\noindent Dear colleague,

The area that superconductivity removes from the infrared conductivity measures the penetration depth. In a dirty BCS superconductor at zero temperature, the normal conductivity and the transition temperature fix that area. The seven problems below derive both statements and apply them to a model nitride film.

I use SI units and fields varying as $\exp(-i\omega t)$. The response to a weak transverse field is taken to be local and isotropic, with conductivity $\sigma(\omega)=\sigma_1+i\sigma_2$. The carriers have density $n_e$, charge $-e$ and a parabolic band of mass $m$. The subscripts $s$ and $n$ denote the superconducting and normal states at the same temperature $T$, and $\sigma_n$ by itself is the normal dc conductivity.

\paragraph{Problem 1. The missing area.}
Define the penetration depth $\lambda$ by the London term, $\sigma\to i/(\mu_0\lambda^2\omega)$ as $\omega\to0$. Assume that the response is causal, that $\sigma_1\ge0$, and that inertia governs high frequencies in both states, $\sigma\to in_ee^2/(m\omega)$. Relate $\lambda$ to the absorption at nonzero frequencies.

\emph{Solution.}
Causality makes $\sigma$ analytic in the upper half plane. At $\omega=iy$ with $y>0$, the Kramers--Kronig relation with the London pole written separately is
\begin{equation}
\sigma(iy)=\frac{1}{\mu_0\lambda^2y}+\frac{2y}{\pi}\int_{0^+}^\infty\frac{\sigma_1(\omega)}{\omega^2+y^2}\,d\omega .
\end{equation}
Multiply by $y$ and let $y\to\infty$. The factor $y^2/(\omega^2+y^2)$ rises monotonically to 1, so the limit may be taken inside the integral:
\begin{equation}
\frac{n_ee^2}{m}=\frac{1}{\mu_0\lambda^2}+\frac{2}{\pi}\int_{0^+}^\infty\sigma_{1s}\,d\omega .
\end{equation}
The normal state obeys the same equation without the pole. Subtraction gives the Ferrell--Glover--Tinkham sum rule,
\begin{equation}\label{eq:fgt}
A\equiv\int_{0^+}^\infty(\sigma_{1n}-\sigma_{1s})\,d\omega=\frac{\pi}{2\mu_0\lambda^2}.
\end{equation}
The missing area has moved to zero frequency: the pole, read with $\omega\to\omega+i0$, has the real part $\pi\delta(\omega)/(\mu_0\lambda^2)$, and half of this weight belongs to the positive axis. We define the superfluid density as $n_s=m/(\mu_0e^2\lambda^2)$, so that $\lambda^{-2}$ measures it.

\paragraph{Problem 2. Absorption with coherence factors.}
Let the electrons scatter elastically from nonmagnetic disorder, with the normal conductivity
\begin{equation}
\sigma_{1n}=\frac{\sigma_n}{1+\omega^2\tau^2},\qquad \sigma_n=\frac{n_ee^2\tau}{m},\qquad \Gamma\equiv\frac{\hbar}{\tau}.
\end{equation}
The orbitals of the disordered metal have energies $\xi$ measured from the Fermi level. Take a constant density of states, with $\xi$ running over the whole real axis, and let the averaged squared current matrix element between two orbitals depend on $\eta=\xi'-\xi$ alone. BCS pairing joins opposite spins in each orbital, with a real gap $\Delta$ that is the same for all orbitals and is unchanged by the probe. Find $\sigma_{1s}$.

\emph{Solution.}
The quasiparticle energy is $E=\sqrt{\xi^2+\Delta^2}$. The Bogoliubov transformation from electrons $c$ to quasiparticles $b$ is $c_\uparrow=ub_\uparrow+vb_\downarrow^\dagger$, $c_\downarrow=ub_\downarrow-vb_\uparrow^\dagger$, with
\begin{equation}
u^2=\frac12\Bigl(1+\frac{\xi}{E}\Bigr),\qquad v^2=\frac12\Bigl(1-\frac{\xi}{E}\Bigr),\qquad uv=\frac{\Delta}{2E}.
\end{equation}
Time-reversal symmetry lets us choose real orbitals, and the current matrix is then antisymmetric. Collecting terms, with primes for the second orbital, we find that scattering of a quasiparticle carries the amplitude $uu'+vv'$ and creation of a pair the amplitude $uv'-vu'$. Their squares are the coherence factors $M_+$ and $M_-$ respectively:
\begin{equation}
M_\pm=\frac12\Bigl(1\pm\frac{\xi\xi'+\Delta^2}{EE'}\Bigr).
\end{equation}
Each ordered pair of orbitals offers two scattering channels, one per spin, and one pair channel. With the Fermi function $f=f(E)$, the golden rule for absorption minus stimulated emission gives
\begin{equation}\label{eq:golden}
\begin{split}
\sigma_{1s}=\frac{1}{\hbar\omega}\iint d\xi\,d\xi'\,S(\eta)\Bigl[&M_+(f-f')\,\delta(E'-E-\hbar\omega)\\
&+\tfrac12M_-(1-f-f')\,\delta(E+E'-\hbar\omega)\Bigr].
\end{split}
\end{equation}
The even function $S$ contains the matrix element and all constant factors. For $\Delta=0$ the double integral reduces to $S(\hbar\omega)\int[f(\xi)-f(\xi+\hbar\omega)]\,d\xi=\hbar\omega\,S(\hbar\omega)$. The normal conductivity therefore fixes it:
\begin{equation}
S(\eta)=\frac{\sigma_n\Gamma^2}{\Gamma^2+\eta^2}.
\end{equation}

\paragraph{Problem 3. The part of the area that pairing removes.}
Integrate Eq.~\eqref{eq:golden} over frequency and isolate $A$.

\emph{Solution.}
Put $t=1-2f=\tanh(E/2k_BT)$. The delta functions remove the frequency integral. The scattering term requires $E'>E$; being symmetric in the two orbitals after this integration, it may be extended to the whole plane with a factor $1/2$. Thus
\begin{equation}
\hbar\int_{0^+}^\infty\sigma_{1s}\,d\omega=\iint d\xi\,d\xi'\,S\,F,\qquad
F=\frac{M_+}{4}\,\frac{t'-t}{E'-E}+\frac{M_-}{4}\,\frac{t+t'}{E+E'}.
\end{equation}
Bring both terms over the denominator $E'^2-E^2=\xi'^2-\xi^2$ and write $g=t/E$:
\begin{equation}
F=\frac14\,\frac{\xi'g'-\xi g}{\xi'-\xi}-\frac{\Delta^2}{2}\,\frac{g-g'}{\xi'^2-\xi^2}.
\end{equation}
The function $\xi g$ runs from $-1$ to $1$, so at fixed $\eta$ we have $\int(\xi'g'-\xi g)\,d\xi=2\eta$, whatever the gap. The first term of $F$ hence contributes $\frac12\int S\,d\eta$, which is $\hbar$ times the normal area. The second term is the missing part:
\begin{equation}\label{eq:area}
\hbar A=\frac{\Delta^2}{2}\iint d\xi\,d\xi'\,S(\eta)\,\frac{g-g'}{\xi'^2-\xi^2}.
\end{equation}

\paragraph{Problem 4. The penetration depth.}
Evaluate Eq.~\eqref{eq:area} and take the dirty limit, $\Gamma\gg\Delta,\,k_BT$.

\emph{Solution.}
The partial-fraction series of the hyperbolic tangent is
\begin{equation}\label{eq:series}
g=4k_BT\sum_{\ell=0}^\infty\frac{1}{\xi^2+R_\ell^2},\qquad R_\ell^2=\epsilon_\ell^2+\Delta^2,\qquad \epsilon_\ell=(2\ell+1)\pi k_BT .
\end{equation}
It factorises the integrand term by term:
\begin{equation}
\frac{g-g'}{\xi'^2-\xi^2}=4k_BT\sum_{\ell=0}^\infty\frac{1}{(\xi^2+R_\ell^2)(\xi'^2+R_\ell^2)}.
\end{equation}
The integrals over $\xi$ and then $\eta$ follow from residues:
\begin{equation}
\int\frac{d\xi}{(\xi^2+R^2)[(\xi+\eta)^2+R^2]}=\frac{2\pi}{R(\eta^2+4R^2)},
\end{equation}
\begin{equation}
\int\frac{2\pi S(\eta)\,d\eta}{R(\eta^2+4R^2)}=\frac{\pi^2\sigma_n}{R^2(1+2R/\Gamma)}.
\end{equation}
The sum rule \eqref{eq:fgt} converts the area into
\begin{equation}\label{eq:general}
\frac{1}{\lambda^2}=\frac{4\pi\mu_0\sigma_n\Delta^2k_BT}{\hbar}\sum_{\ell=0}^\infty\frac{1}{R_\ell^2\,(1+2R_\ell/\Gamma)}.
\end{equation}
As $\Gamma\to\infty$ at fixed $\sigma_n$, each term rises to $1/R_\ell^2$. Equation~\eqref{eq:series} at $\xi=0$ sums these terms to $\tanh(\Delta/2k_BT)/(4k_BT\Delta)$, which gives the dirty-limit result
\begin{equation}\label{eq:dirty}
\frac{1}{\lambda^2}=\frac{\pi\mu_0\sigma_n\Delta}{\hbar}\tanh\frac{\Delta}{2k_BT}.
\end{equation}
For finite $\Gamma$ this expression is an upper bound on $\lambda^{-2}$.

\paragraph{Problem 5. Homes scaling and its range.}
Take the weak-coupling BCS gap equation $1/\Lambda=\int_0^{\epsilon_c}g\,d\xi$, with coupling constant $\Lambda$ and cutoff $\epsilon_c\gg k_BT_c$. The cutoff is used in this equation, while $\Delta$ stays independent of $\xi$ in the response. Express $\lambda_0=\lambda(T=0)$ through $T_c$, and find the correction for finite $\tau$.

\emph{Solution.}
At $T=0$ the gap integral is $\ln(2\epsilon_c/\Delta_0)$. At $T_c$, where $\Delta=0$, it is $\ln(2\epsilon_c/\pi k_BT_c)+\gamma$, with Euler's constant $\gamma$. Equating the two gives
\begin{equation}\label{eq:gap0}
\frac{\Delta_0}{k_BT_c}=\pi\exp(-\gamma)=1.764.
\end{equation}
Between these temperatures, subtracting the zero-temperature equation and setting $\xi=\Delta\sinh\theta$ yields
\begin{equation}\label{eq:gapT}
\ln\frac{\Delta_0}{\Delta}=\int_0^\infty\Bigl[1-\tanh\frac{\Delta\cosh\theta}{2k_BT}\Bigr]d\theta .
\end{equation}
Inserting Eq.~\eqref{eq:gap0} into Eq.~\eqref{eq:dirty} at $T=0$ gives Homes scaling in the dirty limit:
\begin{equation}\label{eq:homes}
\frac{1}{\lambda_0^2}=C\,\sigma_nT_c,\qquad C=1.764\,\frac{\pi\mu_0k_B}{\hbar}=0.912\ \Omega\,\mu\mathrm{m}^{-1}\,\mathrm{K}^{-1}.
\end{equation}
The slope $C$ contains no material parameter.

For finite $\tau$, return to Eq.~\eqref{eq:general}. As $T\to0$, the sum $2\pi k_BT\sum_\ell$ becomes $\int_0^\infty d\epsilon$. With $\epsilon=\Delta_0\sinh\theta$ and $a=2\Delta_0/\Gamma$,
\begin{equation}
\frac{1}{\lambda_0^2}=C\sigma_nT_c\,Q(a),\qquad Q(a)=\frac{2}{\pi}\int_0^\infty\frac{d\theta}{\cosh\theta\,(1+a\cosh\theta)}.
\end{equation}
The integrand equals $1/\cosh\theta-a/(1+a\cosh\theta)$, so for $a<1$
\begin{equation}\label{eq:Q}
Q(a)=1-\frac{2a}{\pi}\,\frac{\operatorname{arcosh}(1/a)}{\sqrt{1-a^2}}.
\end{equation}
In terms of densities, $n_s/n_e=(\pi a/2)\,Q(a)$. For $a\ll1$, $Q\to1$ and the condensate takes the fraction $\pi a/2$ of the Drude weight. For $a\gg1$ the integral gives $Q\to2/(\pi a)$, so that $n_s\to n_e$, independently of $\tau$ and $T_c$. The linear law \eqref{eq:homes} thus belongs to $a\ll1$.

\paragraph{Problem 6. A finite spectral window.}
At $T=0$ in the dirty limit, what fraction of $A$ lies below a cutoff frequency $\omega_c\ll1/\tau$?

\emph{Solution.}
With $f=0$, the pair term of Eq.~\eqref{eq:golden} remains, and $S=\sigma_n$. There is no absorption for $\hbar\omega<2\Delta_0$. Above this threshold, change variables to $E$ and $E'=\hbar\omega-E$. The term $\xi\xi'$ cancels between the four sign combinations, leaving the Mattis--Bardeen integral
\begin{equation}
r\equiv\frac{\sigma_{1s}}{\sigma_n}=\frac{1}{\hbar\omega}\int_{\Delta_0}^{\hbar\omega-\Delta_0}\frac{(EE'-\Delta_0^2)\,dE}{\sqrt{E^2-\Delta_0^2}\,\sqrt{E'^2-\Delta_0^2}}.
\end{equation}
Put $w=\hbar\omega/2\Delta_0$, $\kappa=(w-1)/(w+1)$ and $E=\Delta_0[w+(w-1)z]$. Then
\begin{equation}
\begin{split}
r(w)&=\frac{w-1}{w}\int_0^1\frac{(1-\kappa z^2)\,dz}{\sqrt{(1-z^2)(1-\kappa^2z^2)}}\\
&=\Bigl(1+\frac1w\Bigr)\mathbf{E}(\kappa)-\frac2w\,\mathbf{K}(\kappa),
\end{split}
\end{equation}
where $\mathbf{K}$ and $\mathbf{E}$ are the complete elliptic integrals of the first and second kind with modulus $\kappa$.

By Eqs.~\eqref{eq:fgt} and \eqref{eq:dirty}, the whole missing area is $\pi^2/4$ in units of $2\Delta_0\sigma_n/\hbar$. The fraction below $W=\hbar\omega_c/2\Delta_0\ge1$ is therefore
\begin{equation}\label{eq:P}
P(W)=\frac{4}{\pi^2}\Bigl[1+\int_1^W(1-r)\,dw\Bigr].
\end{equation}
The region below the threshold supplies $4/\pi^2$, or 40.5\,\% of the area, and the rest lies above it. If you insert the truncated area into Eq.~\eqref{eq:fgt}, you obtain the apparent depth
\begin{equation}\label{eq:app}
\lambda_{\mathrm{app}}=\frac{\lambda_0}{\sqrt{P(W)}}.
\end{equation}

\paragraph{Problem 7. Far-infrared data on a model nitride film.}
Consider a model of a disordered superconducting metal nitride film that obeys the premises above. Its assumed parameters are $T_c=10$~K, $\sigma_n=5000$~S/cm and $\tau=1$~fs, and all results below belong to this model. Frequencies are given as wave numbers $\tilde\nu=\omega/2\pi c$, with $c$ the speed of light.

(a) Predict the absorption threshold and the penetration depth at $T=0$ and at 5~K.

(b) Find the apparent depth at $T=0$ for spectra that end at 30, 60, 120 and 240~cm$^{-1}$.

(c) As a made-up reading at $T\to0$, let $\sigma_{1n}-\sigma_{1s}$ average to $\overline{\delta\sigma}=2000$~S/cm between zero and $\tilde\nu_c=120$~cm$^{-1}$. Extract $\lambda_0$ and compare it with Homes scaling.

\emph{Solution.}
(a) Equation~\eqref{eq:gap0} gives $\Delta_0=1.52$~meV, so absorption starts at 24.5~cm$^{-1}$. With $\Gamma=658$~meV we have $a=0.0046$, which places the film in the dirty regime. Equation~\eqref{eq:homes} predicts
\begin{equation}
\lambda_0=468\ \mathrm{nm}.
\end{equation}
Equation~\eqref{eq:Q} gives $Q=0.982$, so the finite scattering time lengthens this depth by 0.90\,\%; the condensate holds 0.71\,\% of the Drude weight. From here on I use the dirty-limit formulas. At 5~K, Eq.~\eqref{eq:gapT} has the root $\Delta=0.957\,\Delta_0$, and Eq.~\eqref{eq:dirty} gives $\lambda=495$~nm.

(b) At the highest cutoff $\omega_c\tau=0.045$, so all four windows meet the condition of Problem 6. Equations~\eqref{eq:P} and \eqref{eq:app} give:
\begin{center}
\begin{tabular}{cccc}
\hline
$\tilde\nu_c$ (cm$^{-1}$) & $W$ & $P(W)$ & $\lambda_{\mathrm{app}}$ (nm)\\
\hline
30 & 1.22 & 0.482 & 674\\
60 & 2.45 & 0.686 & 566\\
120 & 4.89 & 0.815 & 519\\
240 & 9.79 & 0.893 & 496\\
\hline
\end{tabular}
\end{center}
Each window overestimates the depth, and the widest still does so by 5.8\,\%.

(c) The area inside the window is $2\pi c\,\tilde\nu_c\,\overline{\delta\sigma}$. Equation~\eqref{eq:fgt} turns it into $\lambda_{\mathrm{app}}=526$~nm, for which $\lambda_{\mathrm{app}}^{-2}$ is 0.79 times the prediction $C\sigma_nT_c$. Restoring the area beyond the window with the model's fraction $P=0.815$ gives
\begin{equation}
\lambda_0=\lambda_{\mathrm{app}}\sqrt{P}=475\ \mathrm{nm},\qquad \frac{\lambda_0^{-2}}{C\sigma_nT_c}=0.97.
\end{equation}
Most of the apparent shortfall from the Homes line is thus missing area that lies above the end of the spectrum.

The absorption returns to its normal value well before the missing area is complete, as the figure shows with $r(w)$ and $P(W)$ at $T=0$ in the dirty limit. Both curves start at the threshold $2\Delta_0$ (24.5 cm$^{-1}$ in our film), where $r=0$ and $P=4/\pi^2$, and the points mark the four windows of part (b). At the end of the widest window $\sigma_{1s}$ has already reached 98\,\% of $\sigma_n$, yet 11\,\% of $A$ still lies beyond it.

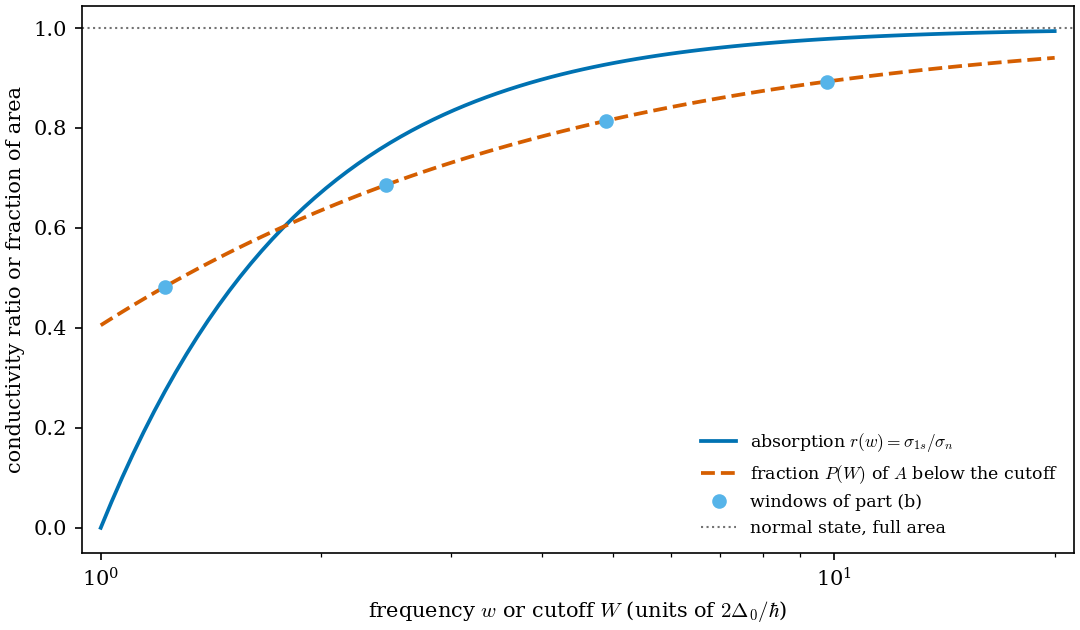

\medskip
\noindent With best regards,\\
your colleague in theory